# Photon counting in resonance fluorescence, read backwards: notes in the margin

**The statement annotated.** A two-level emitter with decay rate $\gamma$ is driven on resonance with Rabi frequency $\Omega$. The number $N$ of photons emitted in a time $T$ has the large-deviation function $\theta(s)=\lim_{T\to\infty}T^{-1}\ln\langle e^{-sN}\rangle$, which is the largest real root of

$$\left(\theta+\frac{\gamma}{2}\right)\left(\theta^2+\gamma\theta+\Omega^2\right)=e^{-s}\,\frac{\gamma\Omega^2}{2}. \tag{1}$$

The long-time Mandel parameter, variance over mean minus one, is

$$Q_0=-\frac{6\Omega^2\gamma^2}{(\gamma^2+2\Omega^2)^2}. \tag{2}$$

At $\Omega=\gamma/2$ the root is $\theta=(\gamma/2)(e^{-s/3}-1)$.

**The problem.** The emitter is a model of a sodium atom driven on the cycling transition of its D2 line. A detector of unknown efficiency $\eta$ registers $K$ photons in a window of length $T$. For each of two lengths, $M$ = 10⁸ independent windows are recorded. The values below are made for the exercise and rounded as data are, so what is inferred from them belongs to the model and is no measurement of sodium.

| Window | Mean $\kappa_1$ | Variance $\kappa_2$ | Third central moment $\kappa_3$ |
|---|---|---|---|
| $T_1$ = 0.25 μs | 1.17650 | 0.98708 | 0.67394 |
| $T_2$ = 0.75 μs | 3.52917 | 2.95118 | 1.99414 |

Find $\gamma$, $\Omega$ and $\eta$ with their standard errors, and from them $Q_0$ and $\theta(s)$ of the emitted light.

## 1. At "two-level emitter": the premises

The excited level $e$ decays to the ground level $g$ and nowhere else, and $\sigma_-=\sigma_+^\dagger=|g\rangle\langle e|$. We adopt the rotating-wave and Markov approximations, with constant positive $\gamma$ and $\Omega$, no detuning, and no dephasing beyond that caused by the decay. In the rotating frame the Hamiltonian is $H=(\hbar\Omega/2)(\sigma_++\sigma_-)$, which fixes the convention for the angular frequency $\Omega$. The master equation is

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]-\frac{\gamma}{2}\{\sigma_+\sigma_-,\rho\}+\gamma\,\sigma_-\rho\,\sigma_+ . \tag{3}$$

The detector registers each photon independently with probability $0<\eta\le1$, without dead time or dark counts. Each window opens with the emitter in its steady state.

## 2. At "$\langle e^{-sN}\rangle$": where the cubic comes from

Split $\rho$ into parts $\rho_K$ for which $K$ photons have been registered. The last term of (3) describes an emission. It moves weight from $\rho_K$ to $\rho_{K+1}$ with probability $\eta$ and leaves $K$ unchanged with probability $1-\eta$. The sum $\rho_s=\sum_K e^{-sK}\rho_K$ therefore obeys (3) with the last term multiplied by

$$1-\eta+\eta e^{-s}=1+\eta u,\qquad u=e^{-s}-1 .$$

Its trace is the generating function $Z=\langle e^{-sK}\rangle$. With $n=\langle e|\rho_s|e\rangle$ and $v=\operatorname{Im}\langle g|\rho_s|e\rangle$,

$$\dot Z=\eta\gamma u\,n,\qquad \dot n=-\gamma n+\Omega v,\qquad \dot v=\frac{\Omega}{2}(Z-2n)-\frac{\gamma}{2}v . \tag{4}$$

The real part of the coherence decays at the rate $\gamma/2$ and does not feed these three variables. This is why a density matrix with four components leads to a cubic. Solutions proportional to $e^{\lambda t}$ require

$$P(\lambda)\equiv\lambda\,q(\lambda)=cu,\qquad q(\lambda)=\lambda^2+a\lambda+b, \tag{5}$$

where

$$a=\frac{3\gamma}{2},\qquad b=\frac{\gamma^2}{2}+\Omega^2,\qquad c=\frac{\eta\gamma\Omega^2}{2}.$$

For $\eta=1$, adding $\gamma\Omega^2/2$ to both sides of (5) gives (1). The three coefficients of the cubic determine the three unknowns in turn: $a$ gives $\gamma$, then $b$ gives $\Omega$, then $c$ gives $\eta$.

## 3. At "largest real root": why no other root competes

In the variable $x=\lambda+\gamma/2$, equation (5) reads

$$x^3+\left(\Omega^2-\frac{\gamma^2}{4}\right)x=(1+\eta u)\,\frac{\gamma\Omega^2}{2}. \tag{6}$$

For real $s$ we have $u>-1$, so the right side is positive. By Descartes' rule of signs there is one positive root $x_0$, and it is simple. The three roots sum to zero and their product is the right side. The other two thus have the sum $-x_0$ and a positive product, so they are both negative or form a complex pair with real part $-x_0/2$.

The largest real root therefore exceeds $-\gamma/2$, while the real parts of the other two lie below $-\gamma/2$. From here on $\lambda$ means this root, and $\theta$ is its value at $\eta=1$. Being simple, it is analytic for all real $s$. The Gärtner–Ellis theorem then applies: the probability of an emission rate $k=N/T$ falls as $e^{-T\varphi(k)}$ to exponential accuracy, with $\varphi(k)=\sup_s[-sk-\theta(s)]$.

## 4. At "$\Omega=\gamma/2$": the origin of the third

At this drive the term linear in $x$ drops out of (6). For $\eta=1$ what remains is $x^3=(\gamma/2)^3e^{-s}$, whose real root gives $\theta=(\gamma/2)(e^{-s/3}-1)$. The $j$th cumulant of $N$ then grows at the rate $(\gamma/2)3^{-j}$. The mean rate is $\gamma/6$ and $Q_0=1/3-1=-2/3$, in agreement with (2). The supremum defining $\varphi$ lies at $s=-3\ln(6k/\gamma)$, so

$$\varphi(k)=3k\ln\frac{6k}{\gamma}-3k+\frac{\gamma}{2}.$$

## 5. At "Mandel parameter": what two cumulants leave open

Let $G=\ln Z$. The cumulants of $K$ are $\kappa_j=(-\partial_s)^jG$ at $s=0$, and the factorial cumulants are $F_j=\partial_u^jG$ at $u=0$. The chain rule with $u=e^{-s}-1$ gives

$$\begin{pmatrix}F_1\\F_2\\F_3\end{pmatrix}=B\begin{pmatrix}\kappa_1\\\kappa_2\\\kappa_3\end{pmatrix},\qquad B=\begin{pmatrix}1&0&0\\-1&1&0\\2&-3&1\end{pmatrix}. \tag{7}$$

Since $\eta$ enters (4) through the product $\eta u$, each $F_j$ is proportional to $\eta^j$. Their growth rates $f_j$ are the coefficients in $\lambda=f_1u+f_2u^2/2+f_3u^3/6+\dots$ Inserting this series into (5) and comparing powers of $u$ gives

$$bf_1=c,\qquad \frac{bf_2}{2}+af_1^2=0,\qquad \frac{bf_3}{6}+af_1f_2+f_1^3=0 .$$

With the saturation parameter $S=2\Omega^2/\gamma^2$, so that $b=\gamma^2(1+S)/2$, the solution is

$$f_1=\frac{\eta\gamma S}{2(1+S)},\qquad Q\equiv\frac{f_2}{f_1}=-\frac{3\eta S}{(1+S)^2},\qquad \frac{f_1f_3}{f_2^2}=\frac{8-S}{3}. \tag{8}$$

Here $Q$ is the long-time Mandel parameter of the registered counts. It equals $\eta Q_0$, with $Q_0=-3S/(1+S)^2$, and this is (2). The minimum of $Q_0$ is $-3/4$, at $S=1$.

The mean and the variance fix two combinations of the three unknowns:

$$\gamma(1+S)=-\frac{6f_1^2}{f_2},\qquad \eta\Omega^2=-\frac{6f_1^3}{f_2}. \tag{9}$$

A separate calibration of $\eta$ would still leave two solutions for $S\ne1$. The replacement $\gamma\to\gamma S$ at fixed $\Omega$ and $\eta$ sends $S$ to $1/S$ and changes neither $f_1$ nor $f_2$. The third relation in (8) tells these twins apart, because $(8-S)/3$ takes different values at $S$ and $1/S$.

## 6. At "long-time": a finite window adds an intercept

The data refer to finite $T$, so we need the coefficient of $e^{\lambda T}$ in $Z$. By the Cayley–Hamilton theorem applied to (4), $Z$ obeys $P(d/dT)Z=cuZ$. At the opening of a window $Z=1$, and the steady state has $n=\Omega^2/(2b)$ and $\dot n=0$. Hence $\dot Z=f_1u$ and $\ddot Z=0$ at that instant. The Laplace transform of $Z$, with variable $p$, is

$$\tilde Z(p)=\frac{q(p)+f_1u\,(p+a)}{P(p)-cu}.$$

At the pole $p=\lambda$ we have $f_1u=\lambda q(\lambda)/b$, which turns the numerator into $q(\lambda)^2/b$. The residue is

$$A(u)=\frac{q(\lambda)^2}{b\,P'(\lambda)}=\frac{f_1u^2}{\lambda^2}\frac{d\lambda}{du}.$$

It is positive: $P'>0$ at the largest simple root, and $q(\lambda)=0$ would force $u=0$, where $\lambda=0$ and $q=b$. The dominant root is therefore present in $Z$, which completes the proof of (1). Dropping the other two poles gives

$$G=T\lambda(u)+\ln A(u). \tag{10}$$

At $u=0$ those poles lie at $-3\gamma/4\pm\sqrt{\gamma^2/16-\Omega^2}$. For $\Omega>\gamma/4$ their contributions to the cumulants thus carry the factor $e^{-3\gamma T/4}$. Note 10 checks their size.

Equation (10) makes each factorial cumulant a straight line, $F_j=f_jT+d_j$. Expanding the first form of $A$ gives

$$\ln A=\frac{a^2-b}{b^2}\lambda^2+\frac{2a(2b-a^2)}{b^3}\lambda^3+\dots,$$

and inserting the series for $\lambda$ yields the intercepts

$$d_1=0,\qquad d_2=\frac{Q^2(7-2S)}{18},\qquad d_3=Q^3(2-S). \tag{11}$$

The quotient $F_j/T$ differs from $f_j$ by $d_j/T$. The difference between two windows removes this term without any knowledge of the parameters:

$$f_j=\frac{F_j(T_2)-F_j(T_1)}{\Delta T},\qquad \Delta T=T_2-T_1. \tag{12}$$

## 7. Beside the data: the inversion

Solving (8) for the parameters gives

$$S=8-\frac{3f_1f_3}{f_2^2},\qquad \gamma=-\frac{6f_1^2}{(1+S)f_2},\qquad \Omega=\gamma\sqrt{\frac S2},\qquad \eta=-\frac{f_2}{f_1}\frac{(1+S)^2}{3S}. \tag{13}$$

Three rates are compatible with the model if $f_1>0$, $f_2<0$, and (13) returns $S>0$ and $\eta\le1$. The solution is then unique, since each step of (13) is single-valued.

Equations (7) and (12) turn the table into $f_1$ = 4.7053 μs⁻¹, $f_2$ = -0.7771 μs⁻¹ and $f_3$ = 0.2665 μs⁻¹. The registered light has $Q$ = -0.1652, and the ratio $f_1f_3/f_2^2$ is 2.076. From (13), $S$ = 1.77, $\gamma$ = 61.7 μs⁻¹, $\Omega$ = 58.0 μs⁻¹ and $\eta$ = 0.239. These values meet the conditions of compatibility, and $\Omega>\gamma/4$.

Using $F_j/T_1$ from the short window in place of the slopes would give $S$ = 1.54. The intercepts responsible for this shift do not depend on $M$, so recording more windows would not remove it.

## 8. Beside the data: their errors are correlated

We take sampling noise as the sole source of error and work to first order in the fluctuations. The three entries in a row of the table come from the same windows. They are the first three cumulants of the empirical generating function $\hat Z(s)=M^{-1}\sum_i e^{-sK_i}$, where $K_i$ is the count in window $i$. Independence of the windows gives

$$\operatorname{Cov}[\hat Z(s),\hat Z(s')]=\frac{Z(s+s')-Z(s)Z(s')}{M}.$$

With $\delta\ln\hat Z=\delta\hat Z/Z$ this becomes

$$\operatorname{Cov}[\ln\hat Z(s),\ln\hat Z(s')]=\frac{e^{G(s+s')-G(s)-G(s')}-1}{M}.$$

Applying $(-\partial_s)^i(-\partial_{s'})^j$ at $s=s'=0$ gives the covariance matrix of the three measured cumulants:

$$C=\frac1M\begin{pmatrix}\kappa_2&\kappa_3&\kappa_4\\\kappa_3&\kappa_4+2\kappa_2^2&\kappa_5+6\kappa_2\kappa_3\\\kappa_4&\kappa_5+6\kappa_2\kappa_3&\kappa_6+9\kappa_2\kappa_4+9\kappa_3^2+6\kappa_2^3\end{pmatrix}. \tag{14}$$

We evaluate the cumulants in (14) from (10) at the inferred parameters, continuing the series of note 5 to higher order. The square roots of the diagonal elements are the standard errors of the data:

| Window | Error of $\kappa_1$ | Error of $\kappa_2$ | Error of $\kappa_3$ |
|---|---|---|---|
| $T_1$ | 0.00010 | 0.00015 | 0.00033 |
| $T_2$ | 0.00017 | 0.00042 | 0.00143 |

The two rows are independent of each other, so their covariances add in (12). The relative errors $\epsilon_j=\delta f_j/f_j$ therefore have the covariance

$$V_{ij}=\frac{\left(B\,[C(T_1)+C(T_2)]\,B^{\mathsf T}\right)_{ij}}{f_if_j\,\Delta T^2}. \tag{15}$$

The relative standard errors of $f_1$, $f_2$ and $f_3$ are 0.0084 %, 0.11 % and 0.94 %.

For long windows every cumulant grows linearly in $T$, so the term $6\kappa_2^3$ in (14) grows as $T^3$ and outgrows the rest. At fixed $M$ and fixed $T_2/T_1$, the error of $f_3$ then increases as $\sqrt{T_2}$. Lengthening the windows thus suppresses the dropped poles at the price of more noise.

## 9. Beside the inversion: how the errors carry through

Differentiating (13), and using $3f_1f_3/f_2^2=8-S$, gives

$$\delta S=-(8-S)(\epsilon_1-2\epsilon_2+\epsilon_3),$$

$$\frac{\delta\gamma}{\gamma}=2\epsilon_1-\epsilon_2-\frac{\delta S}{1+S},$$

$$\frac{\delta\Omega}{\Omega}=2\epsilon_1-\epsilon_2+\frac{1-S}{2S(1+S)}\,\delta S,$$

$$\frac{\delta\eta}{\eta}=\epsilon_2-\epsilon_1-\frac{1-S}{S(1+S)}\,\delta S .$$

Each line is a linear form $\sum_jJ_j\epsilon_j$, whose variance is $\sum_{ij}J_iV_{ij}J_j$. The results are:

| Parameter | Value | Standard error | Relative error |
|---|---|---|---|
| $S$ | 1.772 | 0.055 | 3.1 % |
| $\gamma$ (μs⁻¹) | 61.7 | 1.2 | 2.0 % |
| $\Omega$ (μs⁻¹) | 58.05 | 0.25 | 0.44 % |
| $\eta$ | 0.2387 | 0.0021 | 0.87 % |

The least precise rate, $f_3$, reaches the parameters through $\delta S$. It enters the relative errors of $\gamma$, $\Omega$ and $\eta$ with the factors 2.25, 0.49 and -0.98. The last two factors are proportional to $1-S$. At $S=1$, where the twin solutions merge, $\Omega$ and $\eta$ are therefore insensitive to $f_3$ to first order.

The shared dependence on $\delta S$ correlates the parameters: the correlation coefficient of $\gamma$ and $\Omega$ is 0.98. The product $\eta\Omega^2$ is free of $f_3$ by (9). Its relative error is $3\epsilon_1-\epsilon_2$, with a standard deviation of 0.11 %, smaller than that of either factor.

The off-diagonal elements of (14) affect the answer: omitting them would put the standard error of $S$ at 0.085 instead of 0.055. The twin solution of note 5 has the saturation parameter $1/S$ = 0.564. It lies 22 standard errors from the inferred $S$, and the data reject it.

## 10. Beside the answer: two checks

The table holds six numbers, and the inversion used three slopes. The three intercepts follow from the data as $d_j=[T_2F_j(T_1)-T_1F_j(T_2)]/\Delta T$, with covariance $B[T_2^2C(T_1)+T_1^2C(T_2)]B^{\mathsf T}/\Delta T^2$. Equation (11) predicts them with no further parameter:

| Intercept | From the data | Standard error | From (11) |
|---|---|---|---|
| $d_1$ | 0.00016 | 0.00017 | 0 |
| $d_2$ | 0.00487 | 0.00029 | 0.00524 |
| $d_3$ | -0.00092 | 0.00070 | -0.00103 |

Each prediction lies within two standard errors of the value from the data. The intercept $d_2$ differs from zero by more than ten standard errors, so the data resolve the finite-window term.

The second check concerns the poles dropped in (10). At the inferred decay rate, $e^{-3\gamma T_1/4}$ = 9.5 × 10⁻⁶. Solving (4) by a matrix exponential, order by order in $u$, keeps all three poles. At the shorter window this changes each of the three cumulants by less than a hundredth of its standard error.

## 11. Back at the statement: the emitted light

Setting $\eta=1$ with the inferred $\gamma$ and $\Omega$ removes the detector. Equation (2) and its differential, $\delta Q_0=3(S-1)\,\delta S/(1+S)^3$, give $Q_0$ = -0.692 ± 0.006.

The error of $\theta(s)$ follows from implicit differentiation of (6). With $x=\theta+\gamma/2$,

$$\theta_\Omega\equiv\Omega\frac{\partial\theta}{\partial\Omega}=\frac{\Omega^2(\gamma e^{-s}-2x)}{3x^2+\Omega^2-\gamma^2/4}.$$

Equation (1) makes $\theta$ homogeneous of degree one in $\gamma$ and $\Omega$, so Euler's theorem supplies the other derivative:

$$\delta\theta=(\theta-\theta_\Omega)\frac{\delta\gamma}{\gamma}+\theta_\Omega\frac{\delta\Omega}{\Omega}.$$

By note 9 this is again a linear form in the $\epsilon_j$, and (15) gives its variance. For $s=1$, which weights records with few photons, the result is $\theta$ = -16.30 ± 0.21 μs⁻¹. For $s=-1$, which weights records with many, it is $\theta$ = 22.66 ± 0.16 μs⁻¹.

The plot below shows $\theta(s)$ from (1) at the inferred $\gamma$ = 61.7 μs⁻¹ and $\Omega$ = 58.0 μs⁻¹, together with the rejected twin of note 5, which has the same $\Omega$ and the decay rate 109 μs⁻¹, and with Poisson light of the same mean rate. All three curves have the same slope at $s=0$, and the twins also share their curvature there, which is smaller than that of Poisson light because $Q_0<0$. The twins part only at third order in $s$, but lie far apart at large positive $s$, where each approaches minus half its own decay rate.

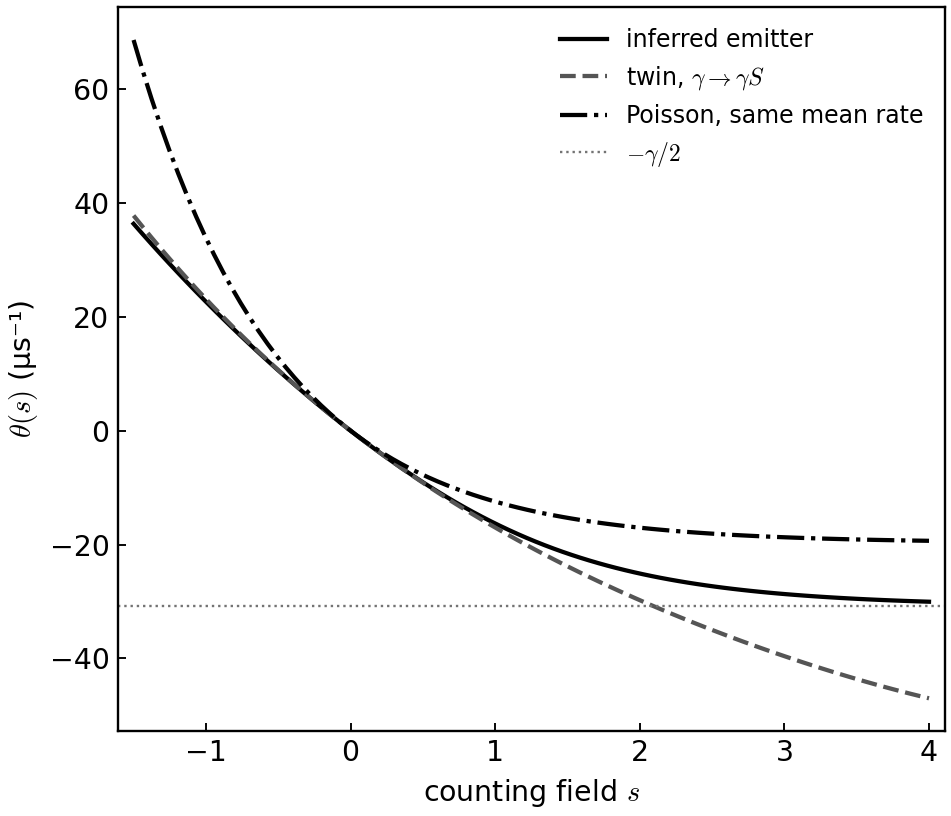

